# Lasso prediction bound for wide process data

A chemical mechanical polishing (CMP) data set is wide when it has more trace features than wafers. With at least a chosen probability, the prediction error of the lasso fit stays within a bound set by that probability, the noise, the wafer count, the feature count and the total size of the true coefficients. The derivation below needs no condition on the correlations between features.

## Premises and conventions

For wafer $i=1,\dots,n$, let $y_i$ be the removal minus a known baseline, in nm. The $p$ trace features form the matrix $X$, with columns $x_1,\dots,x_p$. The premises are:

1. **Linear model.** $y=Xb^*+e$, where $b^*$ is the true coefficient vector.
2. **Gaussian noise.** Given $X$, the entries of $e$ are independent normal variables with mean zero and known standard deviation $\sigma>0$.
3. **Scaling.** Each feature is dimensionless and satisfies $\|x_j\|_2^2=n$. Coefficients are therefore in nm.

Here $\|v\|_2^2=\sum_i v_i^2$ and $\|b\|_1=\sum_j |b_j|$. Choose a failure probability $0<\delta<1$ and set

$$
\lambda=\sigma\sqrt{\frac{2\ln(2p/\delta)}{n}} .
$$

The lasso estimate $\hat b$ is any minimizer of

$$
F(b)=\frac{1}{2n}\|y-Xb\|_2^2+\lambda\|b\|_1 .
$$

A minimizer exists: $F$ is continuous, and $F(b)\ge\lambda\|b\|_1$ exceeds $F(0)$ whenever $\|b\|_1>F(0)/\lambda$. The search can thus be confined to a closed, bounded set.

The mean squared prediction error is

$$
E=\frac1n\|X(\hat b-b^*)\|_2^2 .
$$

It compares the fitted removal with the noise-free removal, averaged over the same $n$ wafers. The claim is that, with probability at least $1-\delta$,

$$
E\le 4\lambda\|b^*\|_1 .
$$

A second argument then halves this bound.

## Step 1: the penalty dominates the noise

Define the noise score of feature $j$ as $g_j=x_j^{T}e/n$. It is a linear combination of independent normal variables, so it is normal with mean zero and variance

$$
\operatorname{Var}(g_j)=\frac{\sigma^2\|x_j\|_2^2}{n^2}=\frac{\sigma^2}{n}.
$$

For a standard normal $Z$ and $\theta>0$, Markov's inequality applied to $\exp(\theta Z)$ gives

$$
P(Z\ge a)\le \exp(-\theta a)\,\mathbb E\exp(\theta Z)=\exp(-\theta a+\theta^2/2).
$$

For $a>0$ the right side is smallest at $\theta=a$, where it equals $\exp(-a^2/2)$. By symmetry, $P(|Z|\ge a)\le 2\exp(-a^2/2)$.

Put $a=\lambda\sqrt n/\sigma$ and add the probabilities for all $p$ features:

$$
P\left(\max_j|g_j|>\lambda\right)\le 2p\,\exp\left(-\frac{n\lambda^2}{2\sigma^2}\right)=2p\,\frac{\delta}{2p}=\delta .
$$

This union bound holds for dependent scores too, so correlated features are allowed. Let $A$ be the event $\max_j|g_j|\le\lambda$. Then $P(A)\ge1-\delta$, and the bounds in Steps 2 and 3 are deterministic on $A$.

## Step 2: compare the fit with the truth

Write $\Delta=\hat b-b^*$, so that $y-X\hat b=e-X\Delta$. Since $\hat b$ minimizes $F$, we have $F(\hat b)\le F(b^*)$:

$$
\frac{1}{2n}\|e-X\Delta\|_2^2+\lambda\|\hat b\|_1
\le\frac{1}{2n}\|e\|_2^2+\lambda\|b^*\|_1 .
$$

Expanding the square and cancelling $\|e\|_2^2/(2n)$ leaves

$$
\frac{1}{2n}\|X\Delta\|_2^2\le\frac1n e^{T}X\Delta+\lambda\left(\|b^*\|_1-\|\hat b\|_1\right).
$$

On $A$, the noise term obeys

$$
\frac1n e^{T}X\Delta=\sum_j g_j\Delta_j\le\lambda\|\Delta\|_1\le\lambda\left(\|\hat b\|_1+\|b^*\|_1\right),
$$

where the last inequality is the triangle inequality. The terms in $\|\hat b\|_1$ cancel, so $E/2\le2\lambda\|b^*\|_1$. Multiplication by 2 gives

$$
E\le4\lambda\|b^*\|_1 .
$$

## Step 3: use convexity to halve the bound

Step 2 compared $F$ at two points. A sharper inequality comes from moving a small distance from $\hat b$ towards $b^*$. For $0<t\le1$, let $b_t=\hat b-t\Delta$ and $r=y-X\hat b=e-X\Delta$. Then $y-Xb_t=r+tX\Delta$, and convexity of the norm gives

$$
\|b_t\|_1\le(1-t)\|\hat b\|_1+t\|b^*\|_1 .
$$

Insert both relations into $F(b_t)-F(\hat b)\ge0$ and divide by $t$:

$$
0\le\frac1n r^{T}X\Delta+\frac{t}{2n}\|X\Delta\|_2^2+\lambda\left(\|b^*\|_1-\|\hat b\|_1\right).
$$

Let $t\to0$ and use $r^{T}X\Delta=e^{T}X\Delta-\|X\Delta\|_2^2$:

$$
E\le\frac1n e^{T}X\Delta+\lambda\left(\|b^*\|_1-\|\hat b\|_1\right).
$$

The noise estimate from Step 2 bounds the right side by $2\lambda\|b^*\|_1$. Hence, on the same event $A$,

$$
\boxed{E\le2\lambda\|b^*\|_1\le4\lambda\|b^*\|_1}
$$

**The factor 2 cannot be lowered on $A$.** Take one feature, $b^*=2\lambda$, and a noise vector with $g_1=-\lambda$. Then $x_1^{T}y/n=\lambda$, and apart from a constant

$$
F(b)=\tfrac12 b^2-\lambda b+\lambda|b| .
$$

Its minimizer is $\hat b=0$. The error is $E=(2\lambda)^2=4\lambda^2$, which equals $2\lambda\|b^*\|_1$.

## Step 4: when the bound lies below two simple benchmarks

Two trivial predictions provide benchmarks:

- **Predict zero deviation for every wafer.** By the triangle inequality, $\|Xb^*\|_2/\sqrt n\le\sum_j|b_j^*|\,\|x_j\|_2/\sqrt n=\|b^*\|_1$. The error is therefore at most $\|b^*\|_1^2$.
- **Repeat each measured value.** The error is $\|e\|_2^2/n$, whose expected value is $\sigma^2$.

Write the lasso bound as $C\lambda\|b^*\|_1$, with $C=4$ or $C=2$. It lies below both $\|b^*\|_1^2$ and $\sigma^2$ when

$$
C\lambda<\|b^*\|_1<\frac{\sigma^2}{C\lambda}.
$$

This window is nonempty if and only if $C\lambda<\sigma$, which means

$$
n>2C^2\ln(2p/\delta).
$$

Halving $C$ thus divides this threshold by four at fixed $p$ and $\delta$.

## Numerical illustration: CMP removal

Consider 300 wafers and 1500 trace features, with $\delta$ = 0.05. The model has an assumed noise standard deviation $\sigma$ = 2 nm and three assumed nonzero coefficients: 1.2 nm, −0.8 nm and 0.4 nm. Their absolute values add up to $\|b^*\|_1$ = 2.40 nm.

The formula for the penalty gives $\lambda$ = 0.542 nm. The results for this model are:

| Quantity | Value (nm²) |
|---|---:|
| Direct bound, $4\lambda\Vert b^*\Vert_1$ | 5.20 |
| Convexity bound, $2\lambda\Vert b^*\Vert_1$ | 2.60 |
| Zero-deviation benchmark, $\Vert b^*\Vert_1^2$ | 5.76 |
| Repeat-measurement benchmark, $\sigma^2$ | 4 |

The direct bound lies above the repeat-measurement benchmark, while the convexity bound lies below both benchmarks. The wafer-count threshold $2C^2\ln(2p/\delta)$ is 352 for $C=4$, which exceeds the available number of wafers, and 88.0 for $C=2$, which does not.

The convexity bound runs below both benchmarks for $\|b^*\|_1$ between 1.08 nm and 3.69 nm, whereas the direct bound is nowhere below both. The plot shows the two bounds and the two benchmarks against $\|b^*\|_1$, with $n$ = 300, $p$ = 1500, $\delta$ = 0.05 and $\sigma$ = 2 nm held fixed. The vertical line marks the model's value, 2.40 nm, which lies inside the window for $C=2$.

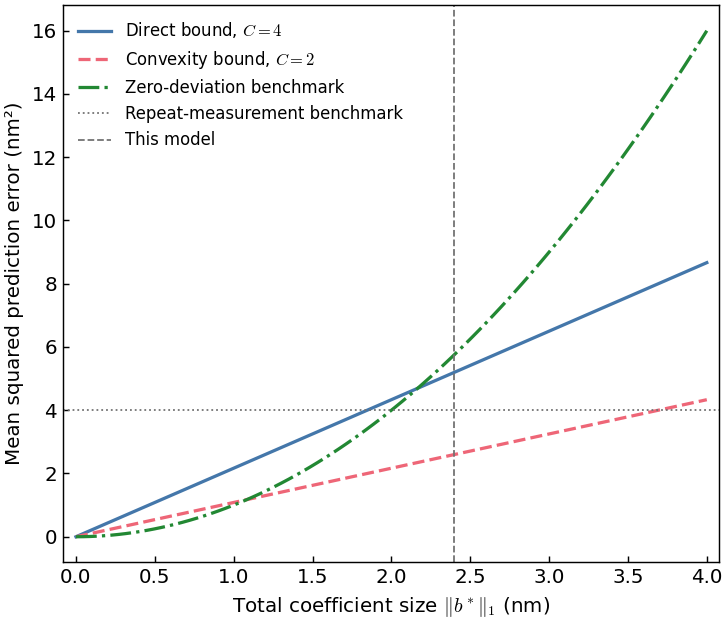

With probability at least 95 percent, the root-mean-square error of the fitted removal, relative to the noise-free removal of these wafers, is therefore at most 1.61 nm.